# Two-step trap-assisted tunnelling through a uniform trap distribution

An insulating film of thickness $t$ lies between a cathode at $x=0$ and an anode at $x=t$. Electrons cross it in two steps, from the cathode to a trap and from the trap to the anode. For traps of uniform volume density $N_t$, the magnitude of the steady current density is

$$
J=\frac{qN_tR_0}{2k}\,e^{-kt}\,\mathrm{gd}(kt),\qquad
\mathrm{gd}(y)=\int_0^y\frac{du}{\cosh u},
$$

where $\mathrm{gd}$ is the Gudermannian function, $q>0$ is the elementary charge, $k$ is the decay constant of the trap wave function in the barrier, and $R_0$ is the transfer rate extrapolated to zero distance between trap and electrode. The derivation follows from the premises below.

## 1. Premises and conventions

1. **Traps.** Each trap has one non-degenerate electron state and holds zero or one electron. The density $N_t$ counts all traps, filled and empty, per volume. Traps exchange electrons with the two electrodes and not with one another.
2. **Barrier.** All trap levels lie at the same depth $\phi$ below the conduction-band edge of the insulator. For the decay constant the band edge is taken as flat, so the tilt due to the bias and the potential of trapped charge are left out of $k$. The electron has effective mass $m^*$ in the barrier.
3. **Rates.** The transfer rate between a trap and an electrode at distance $d$ is proportional to the squared tail of the trap wave function at that electrode. The prefactor $R_0$ is independent of position and equal for the two electrodes.
4. **Filling.** At the energy of transfer, the electrode states have occupation $f_L$ at the cathode and $f_R$ at the anode, the same for all traps. The main result refers to $f_L=1$ and $f_R=0$.
5. **Steady state.** The mean occupations of the traps do not change with time. Time is written $\tau$, since $t$ denotes thickness.

Premise 2 fixes $k$. With energy measured from the trap level, the one-dimensional Schrödinger equation in the barrier is

$$
-\frac{\hbar^2}{2m^*}\psi''+\phi\,\psi=0
\quad\Longrightarrow\quad
\psi''=k^2\psi,\qquad k=\frac{\sqrt{2m^*\phi}}{\hbar}. \tag{1}
$$

The solution that decays away from the trap is proportional to $e^{-kd}$, and its square to $e^{-2kd}$. A trap at $x$ is at distance $x$ from the cathode and $t-x$ from the anode. By premise 3 its two transfer rates are therefore

$$
\Gamma_L(x)=R_0e^{-2kx},\qquad
\Gamma_R(x)=R_0e^{-2k(t-x)}. \tag{2}
$$

Here $k$ is the decay constant of the amplitude; the decay constant of each rate is $2k$.

## 2. The current through one trap

Let $n$ be the mean occupation of a trap. The cathode fills the empty trap at rate $\Gamma_Lf_L$ and takes an electron back from the filled trap at rate $\Gamma_L(1-f_L)$. The net flow from cathode to trap is

$$
\Gamma_Lf_L(1-n)-\Gamma_L(1-f_L)n=\Gamma_L(f_L-n).
$$

The same argument at the anode gives a net flow $\Gamma_R(f_R-n)$ into the trap. Hence

$$
\frac{dn}{d\tau}=\Gamma_L(f_L-n)+\Gamma_R(f_R-n). \tag{3}
$$

This linear equation relaxes at the positive rate $\Gamma_L+\Gamma_R$ to the steady occupation

$$
n=\frac{\Gamma_Lf_L+\Gamma_Rf_R}{\Gamma_L+\Gamma_R}. \tag{4}
$$

In the steady state, the flow from the cathode into the trap equals the flow from the trap into the anode. Inserting equation (4) into the first of these gives

$$
r=\Gamma_L(f_L-n)=\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}\,(f_L-f_R). \tag{5}
$$

For $f_L=1$ and $f_R=0$, $\Gamma_L$ is the capture rate of an empty trap and $\Gamma_R$ the emission rate of a filled one. Equation (5) then reads

$$
\frac1r=\frac1{\Gamma_L}+\frac1{\Gamma_R}. \tag{6}
$$

The mean time per transferred electron is the mean waiting time for capture plus the mean waiting time for emission. This is the sense in which the two steps act in series.

## 3. Dependence on trap position

The product of the two rates in equation (2) does not depend on $x$:

$$
\Gamma_L\Gamma_R=R_0^2e^{-2kt}.
$$

Their geometric mean is therefore $R_0e^{-kt}$ at every position. Dividing numerator and denominator of the series rate by this geometric mean gives

$$
r=\frac{\sqrt{\Gamma_L\Gamma_R}}{\sqrt{\Gamma_L/\Gamma_R}+\sqrt{\Gamma_R/\Gamma_L}}. \tag{7}
$$

Let $z=x-t/2$ be the position relative to the midplane. From equation (2),

$$
\frac{\Gamma_L}{\Gamma_R}=e^{-2kx+2k(t-x)}=e^{-4kz},
$$

so the denominator of equation (7) is $e^{-2kz}+e^{2kz}=2\cosh(2kz)$. The rate becomes

$$
r(z)=\frac{R_0e^{-kt}}{2\cosh(2kz)}. \tag{8}
$$

Since $\cosh(2kz)$ has its minimum at $z=0$, a trap at the midplane carries the largest current. Its transfer rate is

$$
r_{\max}=\tfrac12R_0e^{-kt}. \tag{9}
$$

Closer to the cathode, capture is faster but emission is slower; closer to the anode, the roles are exchanged. The slower step limits the flow on both sides.

The occupation follows from equation (4) with the same fillings:

$$
n(z)=\frac{\Gamma_L}{\Gamma_L+\Gamma_R}=\frac1{1+e^{4kz}}. \tag{10}
$$

Traps on the cathode side are more than half filled, and those on the anode side less than half filled. Because $n(z)+n(-z)=1$, the average over the film is one half for every thickness.

## 4. Sum over the traps

A slice of thickness $dx$ contains $N_t\,dx$ traps per area. By premise 1 the traps conduct in parallel, so their currents add:

$$
J=qN_t\int_0^t r\,dx
=qN_tR_0e^{-kt}\int_{-t/2}^{t/2}\frac{dz}{2\cosh(2kz)}. \tag{11}
$$

Substitute $u=2kz$, with $dz=du/(2k)$. The limits become $-kt$ and $kt$, and

$$
\int_{-t/2}^{t/2}\frac{dz}{2\cosh(2kz)}
=\frac1{4k}\int_{-kt}^{kt}\frac{du}{\cosh u}
=\frac1{2k}\int_0^{kt}\frac{du}{\cosh u}.
$$

The last step uses the even symmetry of $\cosh u$. The remaining integral is the Gudermannian function, which gives

$$
\boxed{J=\frac{qN_tR_0}{2k}\,e^{-kt}\,\mathrm{gd}(kt)} \tag{12}
$$

Two closed forms of this function are needed below:

$$
\mathrm{gd}(y)=\arctan(\sinh y)=\frac{\pi}{2}-2\arctan(e^{-y}). \tag{13}
$$

Both expressions vanish at $y=0$. Their derivatives are

$$
\frac{\cosh y}{1+\sinh^2y}=\frac1{\cosh y},\qquad
\frac{2e^{-y}}{1+e^{-2y}}=\frac1{\cosh y},
$$

which agree with the derivative of the defining integral. This proves equation (13).

If the fillings are common to all traps but differ from one and zero, equation (5) multiplies the right-hand side of equation (12) by $f_L-f_R$. For equal fillings the current vanishes.

## 5. Thick and thin films

As $kt\to\infty$, $e^{-kt}\to0$, and equation (13) gives $\mathrm{gd}(kt)\to\pi/2$. The leading form of the current is

$$
J_\infty=\frac{\pi qN_tR_0}{4k}\,e^{-kt}. \tag{14}
$$

The relative difference between equations (14) and (12) is

$$
\delta=\frac{J_\infty-J}{J_\infty}
=\frac4\pi\arctan(e^{-kt})<\frac4\pi e^{-kt}, \tag{15}
$$

where the bound follows from $\arctan v<v$ for $v>0$. Equation (14) thus exceeds equation (12) at every finite thickness, by a fraction that vanishes exponentially.

As $kt\to0$, $\mathrm{gd}(kt)/(kt)\to1$, and

$$
\frac{J}{t}\to\frac{qN_tR_0}{2}. \tag{16}
$$

Both rates in equation (2) then tend to $R_0$ for every trap, and two equal rates in series give $R_0/2$. This checks the prefactor of equation (12) independently of the integration.

A second check replaces the series rate by the smaller of the two rates. If $\Gamma_<$ is the smaller and $\Gamma_>$ the larger, then

$$
r=\frac{\Gamma_<}{1+\Gamma_</\Gamma_>},\qquad
\tfrac12\Gamma_<\le r<\Gamma_<. \tag{17}
$$

For $x<t/2$ the smaller rate is $\Gamma_R$, and the other half of the film contributes equally by symmetry. The current computed from the smaller rate is

$$
J_<=2qN_tR_0\int_0^{t/2}e^{-2k(t-x)}dx
=\frac{qN_tR_0}{k}\left(e^{-kt}-e^{-2kt}\right). \tag{18}
$$

Hence

$$
\frac{J}{J_<}=\frac{\mathrm{gd}(kt)}{2(1-e^{-kt})},
$$

which tends to $1/2$ for thin films and to $\pi/4$ for thick ones. Both limits satisfy the bounds in equation (17). The factor $\pi/4$ expresses the finite waiting time for the faster step near the midplane.

## 6. The layer that carries the current

The traps with $|z|\le s$ contribute a current given by equation (11) with $t/2$ replaced by $s$ in the integration limits. The prefactor $e^{-kt}$ is unchanged. Their share of the total is

$$
\frac{J(|z|\le s)}{J}=\frac{\mathrm{gd}(2ks)}{\mathrm{gd}(kt)}. \tag{19}
$$

The central layer that carries half the current has full width $w=2s$, with $\mathrm{gd}(kw)=\tfrac12\mathrm{gd}(kt)$. Taking the tangent of both sides and using equation (13) gives

$$
\sinh(kw)=\tan\left[\tfrac12\mathrm{gd}(kt)\right].
$$

For $\theta=\mathrm{gd}(y)$, equation (13) implies $\tan\theta=\sinh y$, and therefore $\cos\theta=1/\cosh y$ and $\sin\theta=\tanh y$. The half-angle formula yields

$$
\tan\frac\theta2=\frac{\sin\theta}{1+\cos\theta}
=\frac{\sinh y}{1+\cosh y}=\tanh\frac y2.
$$

With $y=kt$, the width is

$$
w=\frac1k\,\mathrm{arsinh}\left(\tanh\frac{kt}{2}\right). \tag{20}
$$

For $kt\to\infty$ it tends to $\ln(1+\sqrt2)/k$, which is independent of thickness. Thickening the film then lowers the rate of the midplane traps without widening the layer that carries half the current.

Another measure is the width $\ell$ of a uniform layer in which every trap transfers electrons at the rate $r_{\max}$ and which carries the full current. Setting $J=qN_tr_{\max}\ell$ and using equations (9) and (12) gives

$$
\ell=\frac{\mathrm{gd}(kt)}{k}, \tag{21}
$$

with the thick-film limit $\pi/(2k)$. Equation (14) is thus the product of charge, trap density, midplane rate and this limiting width.

## 7. Dependence on film thickness

Consider films of different $t$ with the same $N_t$, $R_0$, $k$ and electrode fillings. Since $\mathrm{gd}'(y)=1/\cosh y$, equation (12) gives

$$
\frac{d\ln J}{dt}=-k+\frac{k}{\cosh(kt)\,\mathrm{gd}(kt)}. \tag{22}
$$

The first term comes from the slower transfer through the midplane traps, and the second from the traps added with the extra thickness. For $kt\to\infty$ the second term vanishes and the slope tends to $-k$. A one-step transfer with a squared tail across the whole film would carry the factor $e^{-2kt}$ and the logarithmic slope $-2k$. The intermediate trap halves the exponent because each step at the midplane spans half the thickness.

The slope vanishes where

$$
\cosh(y)\,\mathrm{gd}(y)=1,\qquad y=kt. \tag{23}
$$

For $y>0$ both factors are positive and increasing. Their product rises from zero without bound, so equation (23) has one positive solution, $y_m=$ 0.8173. The slope is positive below $y_m$ and negative above it. The current therefore has a single maximum as a function of thickness. In thinner films, the gain in the number of traps outweighs the loss in transfer rate.

The full current of equation (12) is compared with the thick-film form of equation (14) as a function of $kt$, both in units of $qN_tR_0/(2k)$, with $N_t$, $R_0$ and $k$ held fixed and $f_L=1$, $f_R=0$. The full current rises from zero to its maximum at $kt=y_m$ and then falls, whereas the thick-film form decreases throughout and approaches the full current from above.

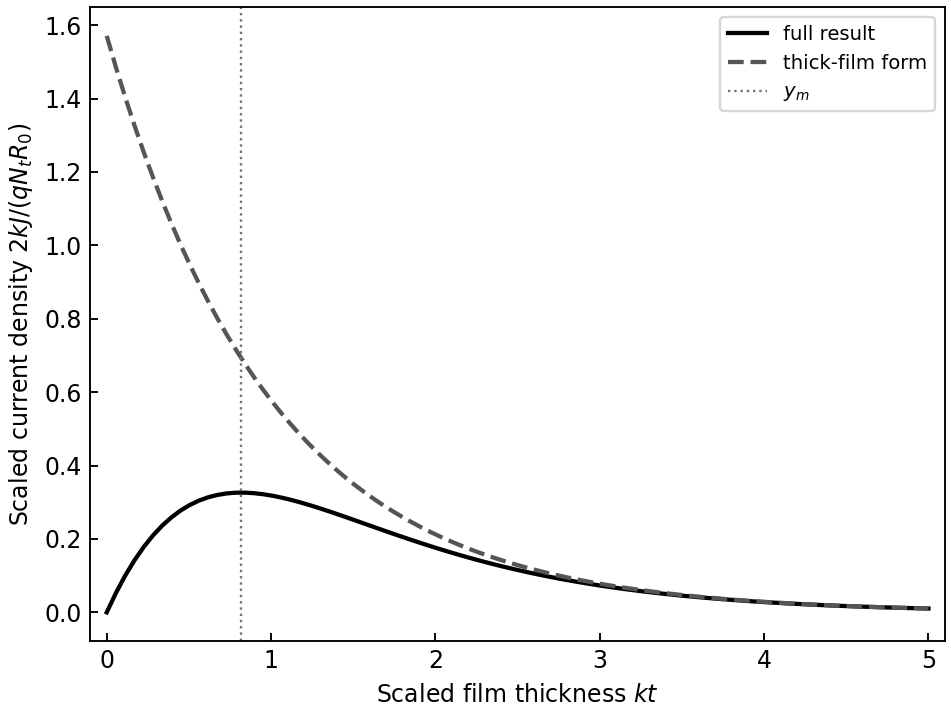

## 8. Unequal prefactors

Let the capture and emission prefactors now be $R_c$ and $R_e$, with no reverse transfer. The rates are

$$
\Gamma_c=R_ce^{-2kx},\qquad \Gamma_e=R_ee^{-2k(t-x)}.
$$

Their geometric mean is $\sqrt{R_cR_e}\,e^{-kt}$. Define

$$
\lambda=\frac12\ln\frac{R_c}{R_e}.
$$

The ratio is $\Gamma_c/\Gamma_e=e^{2\lambda-4kz}$, and the form of equation (7) gives

$$
r(z)=\frac{\sqrt{R_cR_e}\,e^{-kt}}{2\cosh(2kz-\lambda)}. \tag{24}
$$

The two rates are equal at $z=\lambda/(2k)$. Faster capture shifts this plane towards the anode, where the emission distance is shorter. Substituting $u=2kz-\lambda$ in the sum over traps leads to the limits $-kt-\lambda$ and $kt-\lambda$. Since $\mathrm{gd}$ is odd,

$$
J=\frac{qN_t\sqrt{R_cR_e}}{4k}\,e^{-kt}
\left[\mathrm{gd}(kt+\lambda)+\mathrm{gd}(kt-\lambda)\right]. \tag{25}
$$

For $R_c=R_e=R_0$, $\lambda=0$ and equation (12) is recovered. For fixed $\lambda$ and $kt\to\infty$, the bracket tends to $\pi$, so equation (14) holds with $R_0$ replaced by $\sqrt{R_cR_e}$.

An example is a trap that can capture an electron of either spin but holds at most one electron. If each spin channel has prefactor $R_0$, an empty trap has two capture channels and a filled trap has one emission channel. Then $R_c=2R_0$ and $R_e=R_0$, and the thick-film current is larger by $\sqrt2$ than for the non-degenerate trap of premise 1.

## 9. Numerical illustration

A metal-insulator-metal diode has an Al₂O₃ film of thickness 3 nm. The film is represented by a model insulator that satisfies the premises of section 1, with $f_L=1$ and $f_R=0$. Its parameters are assumed:

| Quantity | Assumed value |
|---|---|
| Effective mass $m^*/m_e$ | 0.4 |
| Trap depth $\phi$ | 1.5 eV |
| Rate prefactor $R_0$ | 10¹³ s⁻¹ |
| Trap density $N_t$ | 10¹⁸ cm⁻³ |

Here $m_e$ is the free-electron mass. Equation (1) gives $k=$ 3.968 nm⁻¹ and hence $kt=$ 11.91. This exceeds $y_m$, so the current falls with thickness. The exponential factor is $e^{-kt}=$ 6.76 × 10⁻⁶, and equation (9) gives a midplane transfer rate of 3.38 × 10⁷ s⁻¹.

Equation (12) then yields

$J=$ **0.214 A cm⁻²**.

By equation (15), the thick-film form exceeds this value by a fraction $\delta=$ 8.60 × 10⁻⁶ of the thick-film current. The central layer that carries half the current is 0.222 nm wide by equation (20), and the equivalent uniform layer of equation (21) is 0.396 nm wide.

Increasing the thickness by 0.1 nm with all other parameters fixed multiplies the current by 0.672. These values belong to the model with its assumed parameters; the diode supplies the film thickness.